# Firsov inversion of the deflection function

## Premises

**Student:** Given a potential, I can calculate the deflection angle for every impact parameter. You claim the calculation can be run backwards from data at a single energy. But the unknown potential sits under a square root, and it also fixes the lower limit of the integral. How can such an equation be solved?

**Lecturer:** By a change of variable that makes it linear. We need four premises.

1. Two structureless particles collide elastically and nonrelativistically through a central potential $V(r)$. The reduced mass is $\mu$ and the centre-of-mass energy $E>0$ is fixed. We write $p=\sqrt{2\mu E}$ and $k=p/\hbar$.
2. $V$ is twice continuously differentiable for $r>0$. At large $r$, $V=O(r^{-1-\epsilon})$ and $V'=O(r^{-2-\epsilon})$ for some $\epsilon>0$.
3. There is a repulsive core: $V>E$ for $r<r_0$, and $V<E$ for $r>r_0$.
4. The Firsov variable $s$, defined below, obeys $d(s^2)/dr>0$ for $r\ge r_0$.

$$s(r)=r\sqrt{1-\frac{V(r)}{E}}.\tag{1}$$

Thus $s$ rises from zero at $r_0$ to infinity and has an inverse $r(s)$. The impact parameter is $b$, so the angular momentum is $pb$. The deflection $\chi(b)$ is measured in the centre-of-mass frame and counts as positive when the particle is turned away from the centre.

**Student:** Premise 4 looks made to order. What does it demand of the potential?

**Lecturer:** Differentiate the square of (1):

$$\frac{d(s^2)}{dr}=\frac{2r}{E}\left(E-V-\frac{r}{2}V'\right).\tag{2}$$

The demand is $E>V+rV'/2$. A potential with $V'<0$ throughout $r\ge r_0$ meets it, because there $E-V\ge0$ and $-rV'/2>0$.

## The deflection integral becomes linear

**Lecturer:** In polar coordinates $(r,\varphi)$ in the plane of the orbit, conservation of angular momentum and of energy read

$$\mu r^2\dot\varphi=pb,\qquad \frac{\mu\dot r^2}{2}+\frac{p^2b^2}{2\mu r^2}+V=E.$$

With $E=p^2/2\mu$, the second equation gives

$$\dot r^2=\frac{p^2}{\mu^2}\left(1-\frac VE-\frac{b^2}{r^2}\right)=\frac{p^2}{\mu^2r^2}\,(s^2-b^2).$$

The radial velocity vanishes where $s=b$. By premise 4 this happens at a single radius $r_b$. That gives $s$ its meaning: $s(r)$ is the impact parameter of the orbit whose closest approach is $r$.

On the outgoing branch, dividing $\dot\varphi$ by $\dot r$ gives $d\varphi/dr=b/(r\sqrt{s^2-b^2})$. The incoming branch sweeps out the same angle, and an undeflected particle sweeps out $\pi$ in all. Hence

$$\chi(b)=\pi-2b\int_{r_b}^\infty\frac{dr}{r\sqrt{s^2-b^2}}.\tag{3}$$

**Student:** You have renamed the square root. The unknown is still in it, and still in $r_b$.

**Lecturer:** Now take $s$ as the variable of integration, which premise 4 permits. The lower limit becomes $b$, and the unknown moves into $dr/r$. Define

$$u(s)=\ln\frac{r(s)}{s}=-\frac12\ln\left(1-\frac VE\right),\qquad \frac{dr}{r}=\frac{ds}{s}+u'(s)\,ds.\tag{4}$$

At large distance premise 2 gives $ds/dr\to1$ and $r-s\to0$, and therefore $u=O(s^{-1-\epsilon})$ and $u'=O(s^{-2-\epsilon})$.

The term $ds/s$ contributes to (3) through

$$2b\int_b^\infty\frac{ds}{s\sqrt{s^2-b^2}}=2\left[\arccos\frac bs\right]_b^\infty=\pi,$$

which cancels the leading $\pi$. What remains is

$$\chi(b)=-2b\int_b^\infty\frac{u'(s)\,ds}{\sqrt{s^2-b^2}}.\tag{5}$$

The limits and the kernel are now known, and the equation is linear in $u$. It is an Abel integral equation.

## The inversion

**Student:** Each value of $\chi$ still mixes all the values of $u'$ beyond $b$. How do you separate them?

**Lecturer:** By applying a second kernel of the same kind. Rename the integration variable in (5) as $t$. Fix some $s>0$, divide by $\sqrt{b^2-s^2}$, and integrate over $b$ from $s$ to infinity. The double integral covers the region $s<b<t$. Doing the integral over $b$ first gives

$$\int_s^\infty\frac{\chi(b)\,db}{\sqrt{b^2-s^2}}=-\int_s^\infty dt\,u'(t)\int_s^t\frac{2b\,db}{\sqrt{(b^2-s^2)(t^2-b^2)}}.$$

In the inner integral put $b^2=s^2+(t^2-s^2)\sin^2\theta$, with $\theta$ running from $0$ to $\pi/2$. The numerator becomes $2(t^2-s^2)\sin\theta\cos\theta\,d\theta$ and the denominator becomes $(t^2-s^2)\sin\theta\cos\theta$. So

$$\int_s^t\frac{2b\,db}{\sqrt{(b^2-s^2)(t^2-b^2)}}=\int_0^{\pi/2}2\,d\theta=\pi,$$

whatever $s$ and $t$ are.

**Student:** You exchanged two integrals over an infinite region, with an integrand that is singular on two edges. Is that allowed?

**Lecturer:** The kernel is positive, so the same calculation shows that the double integral of the absolute value is $\pi\int_s^\infty|u'|\,dt$. That is finite, since $u'$ is continuous for $t\ge s$ and falls as $t^{-2-\epsilon}$ or faster. Fubini's theorem then allows the exchange. Because $u$ vanishes at infinity, the right-hand side is $-\pi\int_s^\infty u'\,dt=\pi u(s)$, and

$$u(s)=\frac1\pi\int_s^\infty\frac{\chi(b)\,db}{\sqrt{b^2-s^2}}=\frac1\pi\int_0^\infty\chi(s\cosh\tau)\,d\tau.\tag{6}$$

The second form follows from $b=s\cosh\tau$. Undoing the definitions (4) and (1) gives Firsov's result:

$$\boxed{r(s)=s\exp\left[\frac1\pi\int_s^\infty\frac{\chi(b)\,db}{\sqrt{b^2-s^2}}\right],\qquad V=E\left(1-\frac{s^2}{r^2}\right)}\tag{7}$$

Choose $s$, do one integral to find $r$, and read off $V$ at that radius. As $s$ runs over the positive axis, the pair $(r,V)$ traces out the potential.

## What the data determine

**Student:** The whole potential, from one energy? I don't believe it.

**Lecturer:** The part outside $r_0$. Two potentials that obey the premises and share $\chi(b)$ have the same $r(s)$ by (7), so they coincide for $r\ge r_0$. No orbit of energy $E$ enters $r<r_0$. Changing $V$ there, while keeping $V>E$, leaves (3) unchanged, so the interior is undetermined.

**Student:** And if premise 4 is violated?

**Lecturer:** Suppose $s$ has a local minimum $s_*>0$ at $r_*$, with $ds/dr>0$ for all larger radii. For $b=s_*$, the quantity $s^2-b^2$ vanishes at least quadratically in $r-r_*$. The integral (3) then diverges, and the particle winds around the centre indefinitely. Orbits with $b>s_*$ stay outside $r_*$, and (6) uses no impact parameter smaller than $s$. The derivation therefore survives for $s>s_*$ and gives the potential for $r>r_*$.

**Student:** A detector counts particles at an angle. It doesn't report their impact parameters.

**Lecturer:** To recover them, add the premise that $\chi$ falls strictly from $\pi$ at $b=0$ towards zero. Particles arriving through the ring of area $2\pi b\,db$ then leave through the solid angle $2\pi\sin\chi\,|d\chi|$, and no other ring feeds it. The classical differential cross section $\sigma$ in the centre-of-mass frame obeys $\sigma\sin\chi\,|d\chi|=b\,db$. Integrating from the head-on collision gives

$$b^2(\chi)=2\int_\chi^\pi\sigma(\theta)\sin\theta\,d\theta,$$

whose inverse function is the $\chi(b)$ needed in (7).

**Student:** The integral in (7) also runs to infinity. What if my data stop at $b=B$?

**Lecturer:** For $\chi\ge0$ and $s<B$, replace the square root in the missing part by its smallest value. The missing part $\Delta u$ then obeys

$$0\le\Delta u\le\frac{1}{\pi\sqrt{B^2-s^2}}\int_B^\infty\chi(b)\,db.\tag{8}$$

Dropping it multiplies $r(s)$ by $e^{-\Delta u}$, so the fractional error in the radius is at most $\Delta u$.

## The link to phase shifts

**Student:** All of this is classical. Quantum scattering has phase shifts and no orbits. Why should I identify $pb$ with $\hbar(l+\tfrac12)$, and not with $\hbar l$ or $\hbar\sqrt{l(l+1)}$?

**Lecturer:** The radial equation supplies the half. Let $y(r)$ be $r$ times the radial wave function of the partial wave $l$. It obeys

$$\frac{d^2y}{dr^2}+\left[k^2\left(1-\frac VE\right)-\frac{l(l+1)}{r^2}\right]y=0,$$

and the phase shift is defined by $y\propto\sin(kr-l\pi/2+\delta_l)$ at large $r$ for the solution regular at the origin. Make Langer's substitution $x=\ln(r/r_0)$, $y=r^{1/2}w(x)$, which moves the origin to $x=-\infty$. Then

$$\frac{d^2y}{dr^2}=r^{-3/2}\left(\frac{d^2w}{dx^2}-\frac w4\right).$$

Multiply the radial equation by $r^{3/2}$ and use $l(l+1)+\tfrac14=(l+\tfrac12)^2$. The result is

$$\frac{d^2w}{dx^2}+K^2w=0,\qquad K^2=k^2s^2-\left(l+\tfrac12\right)^2,$$

where $s^2$ stands for $r^2(1-V/E)$ at all radii. No approximation has been made yet. With the definition

$$\hbar\left(l+\tfrac12\right)=pb\tag{9}$$

we have $K^2=k^2(s^2-b^2)$, and the turning point of the wave equation is the classical $r_b$.

**Student:** So the Firsov variable appears in the wave equation by itself. Where does the approximation enter?

**Lecturer:** As a fifth premise, the conditions for leading-order WKB. Away from the turning point $|dK/dx|\ll|K|^2$, and across the zone around it where this inequality fails, $K^2$ may be treated as linear in $x$.

By premises 3 and 4 the whole region $r<r_b$ is forbidden, and the regular solution decays into it. The Airy connection formula then gives, for $r>r_b$,

$$w\propto K^{-1/2}\sin\left(k\int_{r_b}^r\sqrt{s^2-b^2}\,\frac{dr}{r}+\frac\pi4\right).$$

At large $r$, $K/kr\to1$, so $y=r^{1/2}w$ has constant amplitude. Compare its phase with $kr-l\pi/2+\delta_l$, and note that $\pi/4+l\pi/2=\pi kb/2$ by (9):

$$\delta_l=k\lim_{R\to\infty}\left[\int_{r_b}^R\sqrt{s^2-b^2}\,\frac{dr}{r}-R+\frac{\pi b}{2}\right].$$

Split $dr/r$ as in (4), and write $S=s(R)$. The term $ds/s$ gives

$$\int_b^S\sqrt{s^2-b^2}\,\frac{ds}{s}=\sqrt{S^2-b^2}-b\arccos\frac bS.$$

For large $S$ this approaches $S-\pi b/2$. Since $S-R\to0$, it cancels the other two terms in the bracket, leaving

$$\delta_l=k\int_b^\infty u'(s)\sqrt{s^2-b^2}\,ds.\tag{10}$$

The integral converges by the decay of $u'$, and it tends to zero as $b\to\infty$.

Now differentiate with respect to $l$, using $d/dl=k^{-1}d/db$. The lower limit contributes nothing, because the integrand vanishes there. Comparison with (5) gives

$$2\frac{d\delta_l}{dl}=-2b\int_b^\infty\frac{u'(s)\,ds}{\sqrt{s^2-b^2}}=\chi(b).\tag{11}$$

With $\lambda=l+\tfrac12=kb$, the exponent in (7) can therefore be written in terms of WKB phase shifts:

$$u(s)=\frac2\pi\int_{ks}^\infty\frac{d\delta}{d\lambda}\,\frac{d\lambda}{\sqrt{\lambda^2-k^2s^2}}.$$

**Student:** But $l$ is an integer. You cannot differentiate with respect to it.

**Lecturer:** Equation (10) defines a differentiable function for all real $b>0$, and the WKB phase shifts are its values at the points (9). Integrating (11) over one unit of $l$ gives a statement about integers:

$$2(\delta_{l+1}-\delta_l)=k\int_{(l+1/2)/k}^{(l+3/2)/k}\chi(b)\,db.\tag{12}$$

Twice the step between neighbouring phase shifts is the mean deflection over an interval of impact parameter of width $1/k$.

**Student:** I would like to see the signs and factors checked on phase shifts that were not obtained by WKB.

**Lecturer:** Take $V=Ec^2/r^2$ with a length $c$, so that $s^2=r^2-c^2$. The equation for $w$ is then Bessel's equation in $kr$, of order $\nu=\sqrt{\lambda^2+k^2c^2}$. The regular solution $J_\nu(kr)$ oscillates at large $r$ as $\sin(kr-\nu\pi/2+\pi/4)$. Hence

$$\delta_l=\frac\pi2(\lambda-\nu),\qquad 2\frac{d\delta_l}{dl}=\pi\left(1-\frac{b}{\sqrt{b^2+c^2}}\right).$$

Insert this as $\chi$ in the second form of (6):

$$u=\left[\tau-\operatorname{arsinh}\frac{s\sinh\tau}{\sqrt{s^2+c^2}}\right]_0^\infty=\ln\frac{\sqrt{s^2+c^2}}{s}.$$

Then (7) gives $r^2=s^2+c^2$ and $V=Ec^2/r^2$, the potential we started from.

## Na⁺ scattered from a gold surface atom

**Student:** Now give me numbers, for sodium ions striking the surface of a gold contact. A surface is hardly a two-body system, though.

**Lecturer:** We treat a model in which the ion meets a single free gold atom at rest, with no neighbours, no electronic excitation and no charge transfer. Take the masses $m_1$ = 22.99 amu for Na⁺ and $m_2$ = 196.97 amu for Au, and a laboratory energy $E_{\rm lab}$ = 1000 eV. Then $\mu=m_1m_2/(m_1+m_2)$ is 20.59 amu, and $E=E_{\rm lab}m_2/(m_1+m_2)$ is 895 eV.

As input we assume the model deflection function

$$\chi(b)=\pi\operatorname{erfc}(b/a),\qquad \operatorname{erfc}\beta=\frac{2}{\sqrt\pi}\int_\beta^\infty e^{-t^2}dt,$$

with an assumed range $a$ = 0.7 Å. It falls strictly from $\pi$ to zero. The numbers that follow belong to this model.

Put $z=s/a$ and differentiate (6) under the integral sign. With $\eta=\sinh\tau$, so that $\cosh^2\tau=1+\eta^2$,

$$\frac{du}{dz}=-\frac{2}{\sqrt\pi}\,e^{-z^2}\int_0^\infty e^{-z^2\eta^2}d\eta=-\frac{e^{-z^2}}{z}.$$

Integrating inwards from $u=0$ at infinity gives $u=\tfrac12\mathrm E_1(z^2)$, where $\mathrm E_1(\xi)=\int_\xi^\infty e^{-t}\,dt/t$ is the exponential integral. Equation (7) becomes

$$r=az\,e^{\mathrm E_1(z^2)/2},\qquad V=E\left[1-e^{-\mathrm E_1(z^2)}\right].\tag{13}$$

For small $\xi$, $\mathrm E_1(\xi)=-\gamma-\ln\xi+O(\xi)$, with $\gamma$ Euler's constant. The head-on distance of closest approach is therefore $r_0=ae^{-\gamma/2}$, which is 0.525 Å.

**Student:** You proved that a potential obeying the premises is given by (7). You have not proved that an invented $\chi$ comes from such a potential.

**Lecturer:** That has to be checked. From (4), $d\ln r/ds=(1-e^{-z^2})/s$, so

$$r\,\frac{d(s^2)}{dr}=\frac{2s^2}{1-e^{-z^2}}.$$

This is positive and tends to $2a^2$ at $r_0$, so premise 4 holds. The potential (13) is smooth, lies below $E$ outside $r_0$, and decays faster than any power. Any smooth continuation inwards with $V>E$ completes premises 2 and 3.

Next put our $u'$ back into (5), with $\beta=b/a$ and $s=b/\cos\theta$:

$$\chi=2\int_0^{\pi/2}e^{-\beta^2/\cos^2\theta}\,d\theta.$$

This equals $\pi$ at $\beta=0$. The substitution $\eta=\tan\theta$ shows that its derivative with respect to $\beta$ is $-2\sqrt\pi\,e^{-\beta^2}$. The function $\pi\operatorname{erfc}\beta$ has the same starting value and the same derivative, so the potential reproduces the input.

**Student:** Which laboratory angle probes which radius?

**Lecturer:** The ion's final laboratory velocity is the velocity of the centre of mass plus the ion's velocity in that frame. Their magnitudes are in the ratio $\rho=m_1/m_2$ and the angle between them is $\chi$, so

$$\cos\theta_{\rm lab}=\frac{\rho+\cos\chi}{\sqrt{1+2\rho\cos\chi+\rho^2}}.$$

Each row below describes one orbit. Setting $s=b$ in (13) gives its closest approach and the potential there.

| $b/a$ | $\chi$ (degrees) | $\theta_{\rm lab}$ (degrees) | $r$ (Å) | $V$ (eV) |
|---|---|---|---|---|
| 1/4 | 130 | 125 | 0.541 | 802 |
| 1/2 | 86.3 | 79.7 | 0.590 | 580 |
| 1 | 28.3 | 25.4 | 0.781 | 176 |
| 3/2 | 6.10 | 5.46 | 1.07 | 30.6 |
| 2 | 0.842 | 0.754 | 1.40 | 3.38 |

**Student:** Would the phase shifts at integer $l$ carry the same deflection? And how much do I lose if I cannot measure angles smaller than those in the last row?

**Lecturer:** Integrate (11) inwards from $\delta=0$ at infinity:

$$\delta_l=-\frac k2\int_b^\infty\chi(b')\,db'=-\frac{\pi ka}{2}\left(\frac{e^{-\beta^2}}{\sqrt\pi}-\beta\operatorname{erfc}\beta\right),\qquad \beta=\frac{l+\frac12}{ka}.$$

Here $ka$ = 2078.9, so the orbit with $b=a$ lies near $l$ = 2078. For that partial wave $\delta_l$ is -164.220 rad and $\delta_{l+1}$ is -163.973 rad. Twice their difference, the mean deflection in (12), is 28.31 degrees. The classical deflection at the midpoint $b=(l+1)/k$ is 28.31 degrees.

For the missing angles, use (8) with $B=2a$ and $s=a$. Discarding all deflections below 0.842 degrees lowers that radius by a fraction of at most 5.6 × 10⁻⁴. With the full deflection function, the model potential at this point, $r$ = 0.781 Å, is 176 eV, and (13) determines it at every radius from infinity in to 0.525 Å, where it reaches the collision energy of 895 eV.

As the radius $r$ increases from $r_0$, the potential (13), plotted on a logarithmic scale for $a$ = 0.7 Å and $E$ = 895 eV, falls from $E$ by more than two orders of magnitude within one ångström. The points mark the closest approaches of the five orbits in the table: the ion scattered through 125 degrees in the laboratory turns just outside $r_0$, while the one scattered through 0.754 degrees probes the tail at 1.40 Å. No orbit of this energy enters $r<r_0$, so the curve ends there.

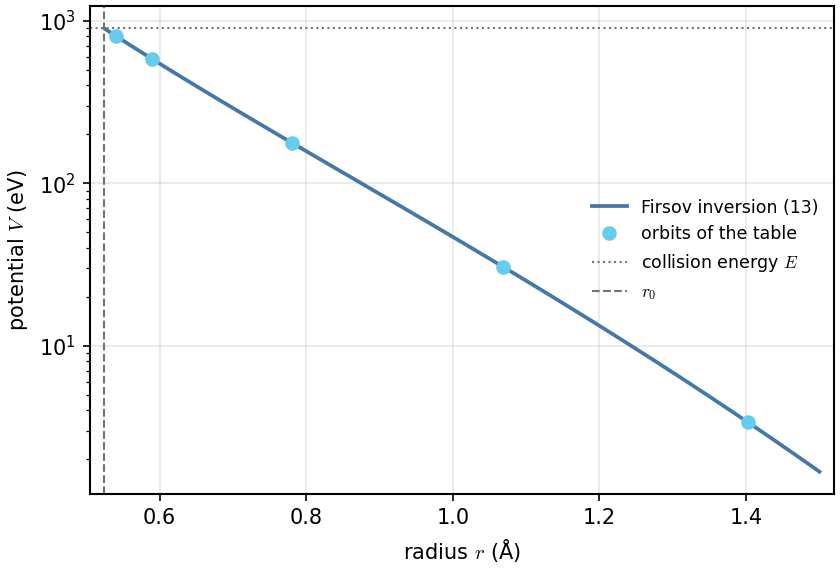

